# Velocity renormalisation and extra Dirac points in a one-dimensional superlattice

## Problem and conventions

I consider one species of massless two-component fermions on an infinite plane,

$$H=-i\hbar v\,(\sigma_x\partial_x+\sigma_y\partial_y)+V(x),$$

with $v>0$ and the standard Pauli matrices, $\sigma_x\sigma_y=i\sigma_z$. The potential energy $V$ multiplies the unit matrix. It is real, bounded and piecewise continuous, with period $L$ and zero mean. This is my model of a graphene channel on patterned SiO₂: the velocity $v$ and the potential that stands for the pattern are assumed parameters.

I write $\varepsilon=E/\hbar v$, $U=V/\hbar v$ and $G=2\pi/L$, and I use $\langle\cdots\rangle$ for the average over one period. I also define the phase

$$\alpha(x)=\int_0^x U(x')\,dx' .$$

Because the mean of $U$ is zero, $\alpha$ is periodic and $\alpha(L)=0$.

Nothing depends on $y$, so I separate a factor $e^{ik_yy}$ and am left with

$$\left[-i\sigma_x\partial_x+k_y\sigma_y+U(x)\right]\psi=\varepsilon\psi . \tag{1}$$

This equation is of first order and $U$ is bounded, so $\psi$ is continuous even where $U$ jumps. Bloch states obey $\psi(x+L)=e^{ik_xL}\psi(x)$, with $k_x$ defined modulo $G$. I call a zero-energy point a Dirac point if two bands meet there as $E=\pm\hbar\,(v_x^2\,\delta k_x^2+v_y^2\,\delta k_y^2)^{1/2}$, to leading order in the distance from the point, with $v_x$ and $v_y$ positive.

I treat a general profile and two special ones.

- **Cosine.** $V=V_c\cos Gx$, with amplitude $V_c$. Its dimensionless strength is $z=2V_c/(\hbar vG)$.
- **Square wave.** $V=+V_0/2$ for $0<x<L/2$ and $V=-V_0/2$ for $L/2<x<L$, so that $V_0>0$ is the full height of the step. Then $U=\pm w$ with $w=V_0/(2\hbar v)$, and the dimensionless strength is $u=wL/2=V_0L/(4\hbar v)$.

The first thing to derive is that the zero-energy point at $k_x=k_y=0$ survives, with velocities

$$v_x=v,\qquad v_y=v\,|f|,\qquad f=\langle e^{2i\alpha}\rangle , \tag{2}$$

and that for the two profiles

$$|f|=|J_0(z)|\quad\text{(cosine)},\qquad |f|=\left|\frac{\sin u}{u}\right|\quad\text{(square wave)}. \tag{3}$$

The second is that the square wave has further Dirac points at $k_x=0$, $k_y=\pm k_j$, where

$$k_j^2=\left(\frac{V_0}{2\hbar v}\right)^2-\left(\frac{2\pi j}{L}\right)^2,\qquad j=1,2,\dots,\quad j<\frac{u}{\pi}. \tag{4}$$

The first route constructs the zero-energy eigenfunctions and applies degenerate perturbation theory to them. The second works with the trace of the transfer matrix and needs no normalised eigenfunction. Neither uses a result of the other.

## Route 1: zero modes and degenerate perturbation theory

### Removing the potential

I put $\psi=e^{ik_xx}\varphi$ with $\varphi$ periodic. On periodic spinors, with the scalar product $\langle\varphi_1^\dagger\varphi_2\rangle$, the Bloch operator

$$h=\sigma_x(-i\partial_x+k_x)+k_y\sigma_y+U(x) \tag{5}$$

is self-adjoint. It is a bounded perturbation of $-i\sigma_x\partial_x$ on a ring, so its spectrum is discrete.

The matrix

$$S(x)=e^{-i\sigma_x\alpha(x)}=\cos\alpha-i\sigma_x\sin\alpha$$

is unitary and periodic, so it maps periodic spinors to periodic spinors. It commutes with $\sigma_x$, and its derivative obeys $-i\sigma_xS'=-US$. This term cancels the potential in $S^\dagger hS$. Since $\sigma_y$ anticommutes with $\sigma_x$,

$$S^\dagger\sigma_yS=e^{2i\sigma_x\alpha}\sigma_y=\sigma_y\cos2\alpha-\sigma_z\sin2\alpha .$$

The transformed operator is therefore

$$S^\dagger hS=\sigma_x(-i\partial_x+k_x)+k_y\left(\sigma_y\cos2\alpha-\sigma_z\sin2\alpha\right). \tag{6}$$

I have made no expansion in the strength of the potential. All of its effect now sits in the term proportional to $k_y$.

At $k_y=0$ the eigenfunctions of (6) are the plane waves $e^{inGx}$, with integer $n$, multiplied by eigenspinors of $\sigma_x$. The eigenvalues are $\pm(k_x+nG)$. Along this line the spectrum is that of the free particle, and its zeros lie at $k_x=0$ modulo $G$.

### The central cone

At $k_x=k_y=0$ the zero eigenvalue of (6) is twofold, and its eigenfunctions are the constant spinors. The nearest other levels lie at $\pm G$. I take the terms in $k_x$ and $k_y$ as the perturbation. Its square is $\kappa^2=k_x^2+k_y^2$ times the unit matrix, so its norm is $\kappa$. No level moves by more than that norm, and the doublet stays separated from the other levels for $\kappa<G/2$.

First-order degenerate perturbation theory asks for the matrix of the perturbation between constant spinors, which is its cell average:

$$h_{\rm eff}=k_x\sigma_x+k_y\left(\sigma_y\,{\rm Re}f-\sigma_z\,{\rm Im}f\right).$$

The three Pauli matrices anticommute, so $h_{\rm eff}^2=k_x^2+|f|^2k_y^2$. As $h_{\rm eff}$ is traceless, its eigenvalues are the two square roots, and

$$\varepsilon=\pm\sqrt{k_x^2+|f|^2k_y^2}+O(\kappa^2/G).$$

This is (2). The velocity operator along $x$, $v\sigma_x$, commutes with $S$ and keeps its value. The velocity operator along $y$ is rotated by the angle $2\alpha(x)$, and the cell average shortens it. Since $f$ is an average of numbers of unit modulus, $v_y\le v$. A different lower limit in the definition of $\alpha$ multiplies $f$ by a constant phase and leaves $v_y$ unchanged.

### The two averages

For the cosine, $2\alpha=z\sin Gx$. Bessel's integral gives

$$f=\frac1{2\pi}\int_0^{2\pi}e^{iz\sin t}\,dt=J_0(z).$$

For the square wave, $\alpha=wx$ in the first half-cell and $\alpha=w(L-x)$ in the second. The two halves contribute equally, and

$$f=\frac2L\int_0^{L/2}e^{2iwx}\,dx=\frac{e^{2iu}-1}{2iu}=e^{iu}\,\frac{\sin u}{u}.$$

Taking moduli gives (3).

### Zero modes of the square wave at finite $k_y$

The extra points lie at finite $k_y$, so I need new unperturbed states. At $\varepsilon=0$, equation (1) multiplied by $i\sigma_x$ reads

$$\psi'=A(x)\psi,\qquad A=k_y\sigma_z-iU\sigma_x . \tag{7}$$

For the square wave the matrix $A$ differs between the half-cells, but its square does not:

$$A^2=k_y^2-w^2\equiv-q^2 .$$

This leads me to try $\psi=W(x)\chi$, with a constant spinor $\chi$ and

$$W(x)=\cos qx+A(x)\,\frac{\sin qx}{q}.$$

Inside either half-cell $W'=-q\sin qx+A\cos qx=AW$, so (7) holds. The remaining condition is continuity at the steps, which lie at the multiples of $L/2$. There $A$ jumps, and $W$ is continuous if $\sin qx$ vanishes at each step. That is the case for

$$q=q_j=\frac{2\pi j}{L},\qquad j=1,2,\dots$$

For these values $W$ has period $L$. Both choices of $\chi$ then give periodic zero modes, which means a twofold zero eigenvalue at $k_x=0$. The relation $q_j^2=w^2-k_y^2$ is (4), and a real, nonzero $k_j$ requires $q_j<w$, that is, $j<u/\pi$. The two modes span all solutions of (7), so at $k_y=\pm k_j$ no other $k_x$ has zero energy.

### There are no other zero modes

I take any Bloch solution of (7) with $k_y\ne0$ and form the real densities $n_0=\psi^\dagger\psi$, $n_y=\psi^\dagger\sigma_y\psi$ and $n_z=\psi^\dagger\sigma_z\psi$. The Bloch phase drops out of them, so they are continuous and periodic. From $(\psi^\dagger\sigma\psi)'=\psi^\dagger(A^\dagger\sigma+\sigma A)\psi$ I get

$$n_0'=2k_yn_z,\qquad n_y'=-2Un_z,\qquad n_z'=2Un_y+2k_yn_0 . \tag{8}$$

Integrating the first two equations over a period gives $\langle n_z\rangle=0$ and $\langle Un_z\rangle=0$. Since $U=\pm w$, the integral of $n_z$ vanishes over each half-cell separately.

Inside a half-cell with centre $x_c$, equations (8) give $n_z''=-4q^2n_z$. The even solution $\cos2q(x-x_c)$ has the integral $s=\sin(qL/2)/q$ over that half-cell. For $q=0$ I read $s$ as its limit $L/2$, and for imaginary $q$ it is positive, so $s$ vanishes just at $q=q_j$.

Suppose that $s\neq0$. The even solution is then excluded, and

$$n_z=C_{1,2}\,\frac{\sin2q(x-x_c)}{q}$$

in the first and second half-cell. Continuity at $x=L/2$ demands $C_1s=-C_2s$. The two one-sided slopes at that step are $2C_{1,2}\cos(qL/2)$, and they add up to zero. By the last equation of (8), however, they add up to $4k_yn_0(L/2)$, because $U$ changes sign. Hence $\psi(L/2)=0$, and a solution of (7) that vanishes at one point vanishes everywhere. A nontrivial zero mode with $k_y\neq0$ thus needs $s=0$, and the list (4) is complete.

### Velocities at the extra points

To show that these points are cones, I perturb the doublet $W\chi$ at $k_y=\pm k_j$ by $k_x\sigma_x+\delta k_y\,\sigma_y$. Over each half-cell, $\cos^2q_jx$ and $\sin^2q_jx$ average to $1/2$ and the product $\sin q_jx\cos q_jx$ averages to zero. Terms odd in $U$ cancel between the halves. The parts of $A^\dagger A$, $A^\dagger\sigma_xA$ and $A^\dagger\sigma_yA$ that are even in $U$ are $w^2+k_j^2$, $q_j^2\sigma_x$ and $-(w^2+k_j^2)\sigma_y$. With $w^2=q_j^2+k_j^2$ this gives

$$\langle W^\dagger W\rangle=\frac{w^2}{q_j^2},\qquad\langle W^\dagger\sigma_xW\rangle=\sigma_x,\qquad\langle W^\dagger\sigma_yW\rangle=-\frac{k_j^2}{q_j^2}\,\sigma_y .$$

The overlap matrix is a multiple of the unit matrix, so I normalise by dividing by it:

$$h_{\rm eff}=\frac{q_j^2}{w^2}\,k_x\sigma_x-\frac{k_j^2}{w^2}\,\delta k_y\,\sigma_y .$$

Using $q_j/w=j\pi/u$, I find a Dirac point with

$$v_x^{(j)}=v\left(\frac{j\pi}{u}\right)^2,\qquad v_y^{(j)}=v\left[1-\left(\frac{j\pi}{u}\right)^2\right]. \tag{9}$$

## Route 2: the trace of the transfer matrix

### Real form and Bloch condition

I start again from (1), now as an initial-value problem in $x$ with $\varepsilon$ and $k_y$ as real parameters. With $\psi=(a,\,ib)^T$ its two rows become

$$\begin{pmatrix}a\\ b\end{pmatrix}'=B\begin{pmatrix}a\\ b\end{pmatrix},\qquad B=\begin{pmatrix}k_y&-(\varepsilon-U)\\ \varepsilon-U&-k_y\end{pmatrix}. \tag{10}$$

Let $M$ be the matrix that carries $(a,b)$ from $x=0$ to $x=L$. It is real because $B$ is real. It has unit determinant by Liouville's formula, because $B$ is traceless. Its eigenvalues are therefore reciprocal, and a Bloch state exists when they are $e^{\pm ik_xL}$. The whole band structure is contained in

$$\cos k_xL=D(\varepsilon,k_y),\qquad D\equiv\tfrac12\,{\rm tr}\,M . \tag{11}$$

### Expansion of $D$ for a general profile

To find the real matrix $M$ it is enough to follow real solutions. I combine them into $\zeta=a+ib$, for which (10) reads

$$\zeta'=i(\varepsilon-U)\zeta+k_y\bar\zeta ,$$

the bar denoting complex conjugation. The map over one period is linear over the real numbers, so it has the form $\zeta(L)=P\zeta(0)+Q\bar\zeta(0)$. The initial values $1$ and $i$ give the diagonal elements of $M$ as ${\rm Re}\,P+{\rm Re}\,Q$ and ${\rm Re}\,P-{\rm Re}\,Q$. Hence $D={\rm Re}\,P$.

I use the integrating factor $\zeta=e^{i\theta}\eta$ with $\theta(x)=\varepsilon x-\alpha(x)$. Then $\theta(0)=0$, $\theta(L)=\varepsilon L$, and

$$\eta(x)=\eta(0)+k_y\int_0^xe^{-2i\theta(x')}\,\bar\eta(x')\,dx' .$$

I solve this Volterra equation by iteration. The term of order $m$ is bounded by $|\eta(0)|\,(|k_y|L)^m/m!$, so the series converges for every $k_y$. Each iteration conjugates once. Odd orders therefore contribute to $Q$ and even orders to $P$, which makes $D$ even in $k_y$. Through second order,

$$P=e^{i\varepsilon L}\left[1+k_y^2\int_0^Ldx\int_0^xdx'\,e^{-2i[\theta(x)-\theta(x')]}+O(k_y^4)\right].$$

At $k_y=0$ this gives $D=\cos\varepsilon L$, so $\varepsilon=\pm k_x$ modulo $G$ for any profile.

For the leading term in $k_y$ I set $\varepsilon=0$ in the double integral. The real part of its integrand is symmetric in $x$ and $x'$, so the integral over the triangle is half that over the square:

$$\int_0^Ldx\int_0^xdx'\cos[2\alpha(x)-2\alpha(x')]=\frac12\left|\int_0^Le^{2i\alpha}dx\right|^2=\frac{L^2}{2}|f|^2 .$$

Thus

$$D=1-\frac{L^2}{2}\left(\varepsilon^2-|f|^2k_y^2\right)+O(\varepsilon^4,\ \varepsilon k_y^2,\ k_y^4).$$

Comparison with $\cos k_xL=1-k_x^2L^2/2+O(k_x^4)$ yields $\varepsilon^2=k_x^2+|f|^2k_y^2$ at leading order, which is (2).

For the cosine I expand $e^{iz\sin Gx}$ in powers of $z$. Odd powers of the sine average to zero, and $\langle\sin^{2m}Gx\rangle=(2m)!/[4^m(m!)^2]$. Therefore

$$f=\sum_{m=0}^\infty\frac{(-1)^m}{(m!)^2}\left(\frac z2\right)^{2m}=J_0(z),$$

which is the first half of (3).

### Closed form for the square wave

In the two half-cells, $\varepsilon-U$ takes the constant values $e_1=\varepsilon-w$ and $e_2=\varepsilon+w$. The corresponding matrices obey $B_r^2=-p_r^2$, with $p_r^2=e_r^2-k_y^2$ for $r=1,2$. Summing the exponential series gives

$$M_r=e^{B_rL/2}=\cos\frac{p_rL}{2}+\frac{B_r}{p_r}\sin\frac{p_rL}{2}.$$

This is even in $p_r$, so the choice of root is immaterial, and it holds for imaginary $p_r$ as well. Continuity of $\psi$ gives $M=M_2M_1$. With ${\rm tr}\,B_r=0$ and $\tfrac12{\rm tr}(B_2B_1)=k_y^2-e_1e_2$, I obtain

$$D=\cos\frac{p_1L}{2}\cos\frac{p_2L}{2}+\frac{k_y^2-e_1e_2}{p_1p_2}\,\sin\frac{p_1L}{2}\sin\frac{p_2L}{2}. \tag{12}$$

Reversing $\varepsilon$ exchanges $p_1$ and $p_2$ and preserves $e_1e_2$, so $D$ is even in $\varepsilon$.

At $\varepsilon=0$ both wave numbers equal $q=(w^2-k_y^2)^{1/2}$. The prefactor of the sines becomes $(w^2+k_y^2)/q^2=1+2k_y^2/q^2$, and (12) collapses to

$$D(0,k_y)=1+2k_y^2\left[\frac{\sin(qL/2)}{q}\right]^2 . \tag{13}$$

For small $k_y$ I may put $q=w=2u/L$ in the bracket, which gives $D=1+\tfrac12k_y^2L^2(\sin u/u)^2$ to second order. Together with $D(\varepsilon,0)=\cos\varepsilon L$ this yields $v_y=v|\sin u/u|$, the second half of (3), without any use of the average $f$.

### The zero-energy points

The bracket in (13) is real for real and for imaginary $q$, so $D(0,k_y)\ge1$. The left side of (11) is at most $1$. A zero-energy state therefore needs both sides to equal $1$. This fixes $k_x=0$ and leaves two possibilities: either $k_y=0$, or the bracket vanishes.

For $|k_y|>w$ the bracket is $\sinh(|q|L/2)/|q|$, and for $|k_y|=w$ it is $L/2$. Both are positive. For $|k_y|<w$ it vanishes at $qL/2=j\pi$ with $j\ge1$. These values $q_j=2\pi j/L$ give (4), and the same argument shows that there are no further points. For non-integer $u/\pi$ the number of zero-energy points in the Brillouin zone is $1+2\lfloor u/\pi\rfloor$.

### The cones around them

Near $k_y=k_j$ I write $p_rL/2=j\pi+\beta_r$. Differentiating $p_r^2=e_r^2-k_y^2$ gives, to first order,

$$\beta_1=\frac{L}{2q_j}(-w\varepsilon-k_j\,\delta k_y),\qquad\beta_2=\frac{L}{2q_j}(w\varepsilon-k_j\,\delta k_y).$$

The signs $(-1)^j$ cancel in both products in (12). The product of the sines is already of second order, so its prefactor can be taken at the point itself:

$$D\simeq1-\frac{\beta_1^2+\beta_2^2}{2}+\left(1+\frac{2k_j^2}{q_j^2}\right)\beta_1\beta_2=1-\frac{(\beta_1-\beta_2)^2}{2}+\frac{2k_j^2}{q_j^2}\,\beta_1\beta_2 .$$

Inserting $\beta_1$ and $\beta_2$ and using $q_j^2+k_j^2=w^2$, I find

$$D\simeq1-\frac{L^2}{2q_j^4}\left(w^4\varepsilon^2-k_j^4\,\delta k_y^2\right).$$

The Bloch condition (11) then gives

$$\varepsilon^2=\left(\frac{q_j}{w}\right)^4k_x^2+\left(\frac{k_j}{w}\right)^4\delta k_y^2 ,$$

which reproduces (9). The point at $-k_j$ follows because $D$ is even in $k_y$.

### The thresholds

At $u=j\pi$ the central velocity $v_y$ vanishes and $k_j=0$. A new pair of points thus leaves the origin each time $\sin u$ passes through zero, at $V_0=4\pi j\hbar v/L$.

At such a threshold $qL/2\simeq j\pi-k_y^2L/(4w)$, and (13) gives $D(0,k_y)-1\simeq k_y^6L^2/(8w^4)$. Since $D$ is even in $\varepsilon$, the leading energy dependence is still $-\varepsilon^2L^2/2$. Setting $D=1$ for $k_x=0$, I obtain

$$\varepsilon\simeq\pm\frac{|k_y|^3}{2w^2}. \tag{14}$$

The two bands still touch, with a cubic dispersion along $k_y$.

## Numbers for the model channel

I take the period $L$ = 55 nm and an assumed velocity $v$ = 10⁶ m/s, so that $\hbar vG$ = 75.2 meV. I assume three values of $V_0$ and compare each square wave with a cosine of the same peak-to-peak swing, $2V_c=V_0$. All the following results belong to this model.

| $V_0$ (meV) | $u$ | $v_y/v$, square wave | Zero-energy points, square wave | $z$ | $v_y/v$, cosine |
|---|---|---|---|---|---|
| 100 | 2.09 | 0.416 | 1 | 1.33 | 0.604 |
| 200 | 4.18 | 0.206 | 3 | 2.66 | 0.124 |
| 350 | 7.31 | 0.117 | 5 | 4.65 | 0.282 |

For the square wave, $v_y$ first vanishes at $V_0=2\hbar vG$ = 150 meV. For the cosine it first vanishes at the zero $z$ = 2.405 of $J_0$, which takes the larger swing $2V_c$ = 181 meV.

Each zero of the central velocity of the square wave, at $V_0$ = 150 and 301 meV, starts a new pair of Dirac points, whose $v_y^{(j)}$ rises from zero towards $v$. The figure shows the central $v_y/v$ of both profiles from (3) against the swing, for $L$ = 55 nm and $v$ = 10⁶ m/s, together with $v_y^{(j)}/v$ from (9), drawn as zero below the threshold where the pair appears. The central velocity of the cosine vanishes later than that of the square wave and recovers to a higher maximum.

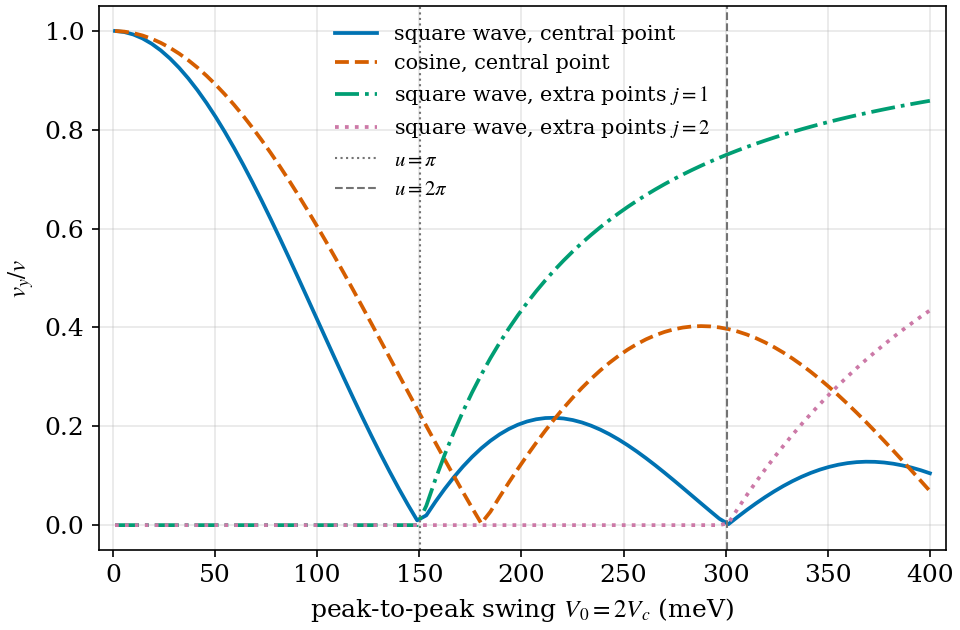

The extra points of the square waves follow from (4) and (9). At each of them the two velocities add up to $v$.

| $V_0$ (meV) | $j$ | $k_j$ (nm⁻¹) | $v_x^{(j)}/v$ | $v_y^{(j)}/v$ |
|---|---|---|---|---|
| 200 | 1 | 0.100 | 0.565 | 0.435 |
| 350 | 1 | 0.240 | 0.185 | 0.815 |
| 350 | 2 | 0.136 | 0.738 | 0.262 |

As a check I diagonalise (5) in the plane waves $e^{inGx}$ with $|n|\le15$, for the swing of 200 meV. I estimate each velocity from the lowest positive eigenvalue at a distance 0.01 $G$ from the point, averaging over the two sides for $v_y^{(1)}$. At the centre, $v_y/v$ comes out as 0.124 for the cosine and 0.206 for the square wave. At the extra point, $v_x^{(1)}/v$ is 0.565 and $v_y^{(1)}/v$ is 0.435. All four agree with the formulas to within one percent.

## What each route assumes

**Premises of both.** The particles are independent and belong to a single cone with constant $v$. The potential is a prescribed real scalar, periodic in $x$ and uniform in $y$, on an infinite sheet. There is no mass term and no vector potential. The zero mean fixes the origin of energy: adding a constant to $V$ moves all the points to that energy and changes no velocity. The strength of the potential is unrestricted. The velocities are slopes at the touching points, so the conical dispersions hold to leading order in the distance from them. Equation (2) holds for any profile of the stated class, while (4), (9) and (14) are derived for the square wave with abrupt steps and equal widths.

**Route 1** rests on a self-adjoint Bloch operator and on perturbation theory for an isolated twofold level. The zero mean enters as the periodicity of $S$, which preserves the boundary condition. At the centre the distance to the other levels is $G$, and $\kappa<G/2$ guarantees that the doublet stays apart from them. At the extra points its isolation follows from the discreteness of the spectrum. The construction of $W$ uses two properties of the square wave: $U^2$ is constant, and the steps are equally spaced, so that all of them can lie on nodes of $\sin qx$. The completeness of (4) needs the separate argument from the densities (8).

**Route 2** rests on the Bloch condition (11) for a linear system with $\det M=1$ and on the convergent iteration of the Volterra equation. It uses no scalar product and no level spacing. The zero mean enters as $\theta(L)=\varepsilon L$. The closed form (12) needs a piecewise constant potential. Equal widths and opposite values of $U$ give the two half-cells the same phase $qL/2$ at zero energy. That makes $D-1$ a square in (13), from which the existence and the completeness of the extra points follow together. Reading a cone from the Taylor expansion of $D$ requires a nondegenerate quadratic form, which means $f\ne0$ at the centre and $k_j\ne0$ at an extra point. For the square wave these conditions exclude the thresholds $u=j\pi$, where (14) gives the dispersion along $k_y$ at the origin.